**Thermally activated phase slips in a thin superconducting wire (LAMH theory)**

**Result**

A wire of length L and cross-section S is held at temperature T below its transition temperature T_c and carries a current I. At I = 0 its condensate changes winding by crossing a free-energy barrier

ΔF = (8√2/3) (B_c²/2μ₀) S ξ,

where B_c is the thermodynamic critical field and ξ the Ginzburg–Landau (GL) coherence length, both at temperature T. The mean voltage and the zero-current resistance are

V = (ħΩ/e) exp(−ΔF/k_BT) sinh(hI/4ek_BT),

R = (πħ²Ω/2e²k_BT) exp(−ΔF/k_BT),

Ω = √(3/π) (L/ξ) (ΔF/k_BT)^(1/2) / τ, with τ = πħ/[8k_B(T_c − T)].

Here e > 0 is the elementary charge and h = 2πħ. The quantity Ω/2π is the prefactor of the rate of slips in one direction.

**Premises and conventions**

P1. The order parameter is uniform over the cross-section, and magnetic field energy is left out. Let f(x) be the order parameter divided by its equilibrium magnitude, and let g = B_c²/2μ₀. Measured from the uniform state |f| = 1, the GL free energy is

F = gS ∫ [(1 − |f|²)² + 2ξ²|∂f/∂x|²] dx.

P2. The phase is pinned to zero at the left end and free at the right end. The accumulated phase φ at the right end is followed continuously in time, so φ and φ + 2π count as different states. Its sign is chosen so that V = (ħ/2e) dφ/dt. The current source supplies the power IV, so the potential that governs the motion is

G = F − (ħI/2e)φ.

P3. The motion is relaxational. At I = 0,

τ ∂f/∂t = ξ² ∂²f/∂x² + f − |f|²f + η.

The real and imaginary parts of η are independent Gaussian white noises, each with correlation (k_BTτ/2gS) δ(x − x′)δ(t − t′). Feedback of local electric fields on f and conduction parallel to the condensate are left out.

P4. The barrier is high, ΔF ≫ k_BT, and the wire is long, L ≫ ξ. The prefactor is taken to leading order in k_BT/ΔF at fixed L/ξ, and its coefficient is then taken to leading order in ξ/L.

P5. In the formula for V, the part of the slip rate that is even in I is replaced by its value at I = 0. The formula for R does not need this premise.

The noise strength in P3 follows from the fluctuation–dissipation relation. For either component f_j of f, the variation of F is

δF/δf_j = −4gS [ξ² ∂²f_j/∂x² + f_j(1 − |f|²)].

The mobility is therefore M = 1/(4gSτ). Thermal noise in ∂f_j/∂t has strength 2Mk_BT, and multiplication by τ² gives the stated correlation.

**Step 1. Saddle and barrier**

Put z = x/(√2ξ) and E₁ = √2 gSξ. Then

F = E₁ ∫ [(1 − |f|²)² + |f_z|²] dz,

where the subscript denotes a derivative. At I = 0 a stationary state carries no supercurrent, so f can be made real by a constant phase factor. The stationary equation is

f_zz = −2f(1 − f²).

Multiply by 2f_z and integrate. In a long wire f² → 1 and f_z → 0 far from the core, which sets the integration constant to zero:

f_z² = (1 − f²)².

The solutions are the uniform states f = ±1 and the kinks f = ±tanh(z − z₀). With the left phase pinned to zero, the saddle is f = −tanh(z − z₀). Its right-end phase differs by π from that of the uniform state, so it lies midway between φ = 0 and φ = 2π.

Both terms of F are equal on the kink. Hence

ΔF = 2E₁ ∫ sech⁴z dz = 2E₁ · 4/3 = (8/3)E₁,

which is the stated barrier.

**Step 2. Small deviations from the saddle**

Measure z from the core and write f = −[tanh z + a(z) + ib(z)], with a and b real. To second order,

F = ΔF + E₁ ∫ (a H_a a + b H_b b) dz,

H_a = −d²/dz² + 4 − 6 sech²z,

H_b = −d²/dz² − 2 sech²z.

The potentials follow from the second-order part of (1 − |f|²)², which is (4tanh²z − 2sech²z)a² − 2sech²z b². About the uniform state the corresponding operators are H_a⁰ = −d²/dz² + 4 and H_b⁰ = −d²/dz².

Two modes need separate treatment:

- H_a sech²z = 0. This mode is a translation of the core.
- H_b sech z = −sech z. This mode is unstable and rotates the phase through the core.

The linearised equation of motion is τ ∂b/∂t = −½H_b b. The unstable mode therefore grows at the rate γ = 1/(2τ).

**Step 3. Ratios of determinants**

The Gelfand–Yaglom theorem gives the ratio of determinants of two such operators from solutions that start identically at the left end. The ratio is that of their values at the right end if that end is fixed, or of their slopes if it is free.

*Amplitude sector.* Take a = 0 at both ends, and replace the constant 4 in H_a and H_a⁰ by s², with s > 0. A zero-energy solution of the shifted H_a is

y = e^(sz) (3 tanh²z − 3s tanh z + s² − 1).

The factor multiplying e^(sz) tends to (s + 1)(s + 2) on the left and to (s − 1)(s − 2) on the right. In a long wire the growing solution dominates at the right end, so the determinant ratio is

D(s) = (s − 1)(s − 2)/[(s + 1)(s + 2)].

The shift turns the zero eigenvalue into s² − 4. Dividing by it and letting s → 2 removes the translation mode:

det′H_a/det H_a⁰ = lim D(s)/(s² − 4) = 1/48.

*Phase sector.* Let the ends lie at z = −A and z = B. Two zero-energy solutions of H_b are tanh z and 1 − z tanh z. The combination with y(−A) = 0 and y′(−A) = 1 is

y = tanh A (1 − z tanh z) + (1 − A tanh A) tanh z.

When both ends are far from the core, y′(B) → −1. The corresponding solution for H_b⁰ is z + A, with slope 1. Therefore

det H_b/det H_b⁰ = −1.

The minus sign belongs to the unstable mode. The modulus, 1, enters the rate.

**Step 4. Rate at zero current**

For gradient dynamics with thermal white noise, equal mobility of all components and a high barrier, the Kramers–Langer theorem gives the rate over one family of saddles:

Γ₀ = (γ/2π) (Z_s/Z₀) exp(−ΔF/k_BT).

Z_s and Z₀ are the Gaussian integrals about the saddle and the uniform state. The unstable eigenvalue enters Z_s by its modulus.

A normalised mode with eigenvalue λ and amplitude c costs E₁λc², so it contributes (πk_BT/E₁λ)^(1/2). The translation mode has no such Gaussian. Its amplitude element is dc = N dz₀, where

N² = ∫ sech⁴z dz = 4/3.

To leading order in ξ/L, the core position z₀ contributes a factor L/(√2ξ). Hence

Z_s/Z₀ = √48 · √(4/3) · [L/(√2ξ)] · (E₁/πk_BT)^(1/2) = 8 [L/(√2ξ)] (E₁/πk_BT)^(1/2).

Insert γ = 1/(2τ) and E₁ = 3ΔF/8:

Γ₀ = [√3/(2π^(3/2))] (L/ξ) (ΔF/k_BT)^(1/2) (1/τ) exp(−ΔF/k_BT).

With Γ₀ = (Ω/2π) exp(−ΔF/k_BT), this gives the stated Ω.

**Step 5. Effect of the current**

Let Γ₊ and Γ₋ be the rates of slips that change φ by +2π and −2π. After the wire has relaxed, f is the same as before the slip. F is then unchanged, and a positive slip has lowered G by (ħI/2e) · 2π = hI/2e. Detailed balance requires

Γ₊(I)/Γ₋(I) = exp(hI/2ek_BT).

Complex conjugation of f together with reversal of I exchanges the two directions, so Γ₋(I) = Γ₊(−I). The product Γ₊Γ₋ is therefore even in I. With Γ_e(I) = (Γ₊Γ₋)^(1/2),

Γ± = Γ_e(I) exp(±hI/4ek_BT), Γ_e(0) = Γ₀.

**Step 6. Voltage and resistance**

Each slip changes φ by 2π. The mean voltage is

V = (ħ/2e) · 2π(Γ₊ − Γ₋) = (h/e) Γ_e(I) sinh(hI/4ek_BT).

Under P5, Γ_e(I) = Γ₀ = (Ω/2π) exp(−ΔF/k_BT). Since h/2π = ħ, the stated formula for V follows.

For I → 0 the hyperbolic sine becomes its argument. Because Γ_e is even, its dependence on I does not enter the linear term, and

R = lim V/I = (ħΩ/e)(h/4ek_BT) exp(−ΔF/k_BT) = (πħ²Ω/2e²k_BT) exp(−ΔF/k_BT).

**Numerical illustration: a model MoGe wire on a carbon nanotube template**

The model wire is 300 nm long, 12 nm wide and 12 nm thick, and is held at 4 K. The assumed parameters are T_c = 5 K and, at the working temperature, ξ = 15 nm and B_c = 0.014 T. The nanotube is assumed to support the wire without carrying current. The results belong to this model.

1. The barrier is ΔF = 3.97 meV, so ΔF/k_BT = 11.5. This ratio exceeds 10, the length exceeds 10ξ, and both transverse dimensions are smaller than ξ.
2. The relaxation time is τ = 3.00 ps, which gives Ω = 2.21 × 10¹³ s⁻¹.
3. The slip rate in each direction at zero current is Γ₀ = 3.55 × 10⁷ s⁻¹.
4. The zero-current resistance is R = 2.75 ohms.
5. At I = 10 nA, under P5, the mean voltage is V = 27.7 nV.

The mean voltage follows the ohmic line RI at small currents and rises ever more steeply above it at larger ones. The marked current 4ek_BT/h = 53.4 nA, at which the argument of the hyperbolic sine is 1, sets the scale of this departure. Both curves are for the model wire at 4 K, with its dimensions, ξ and B_c held at the values above and V taken under P5.

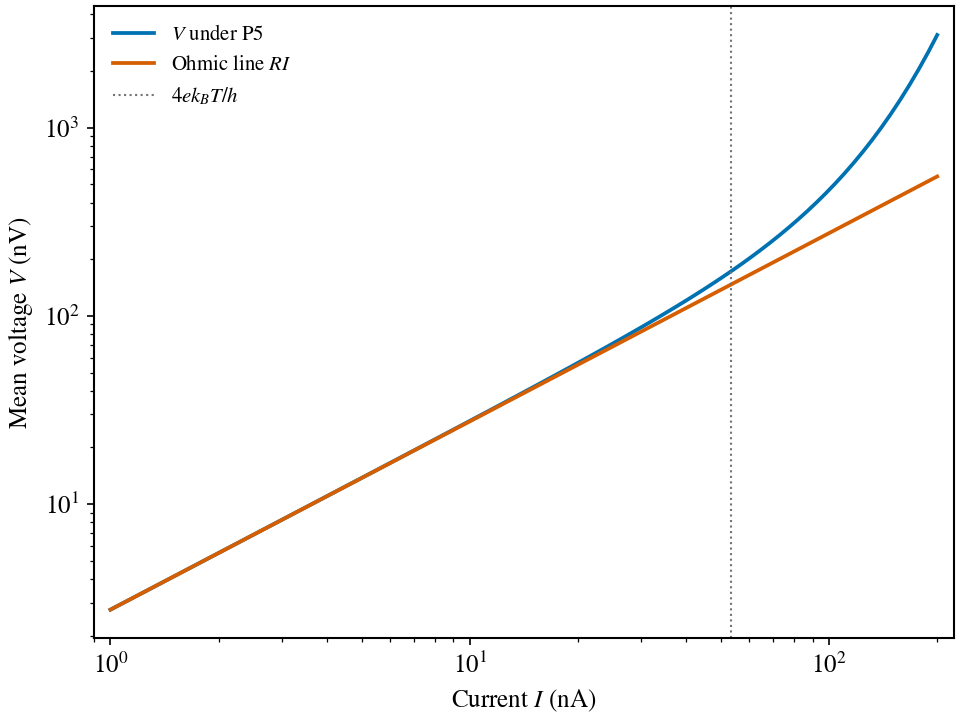

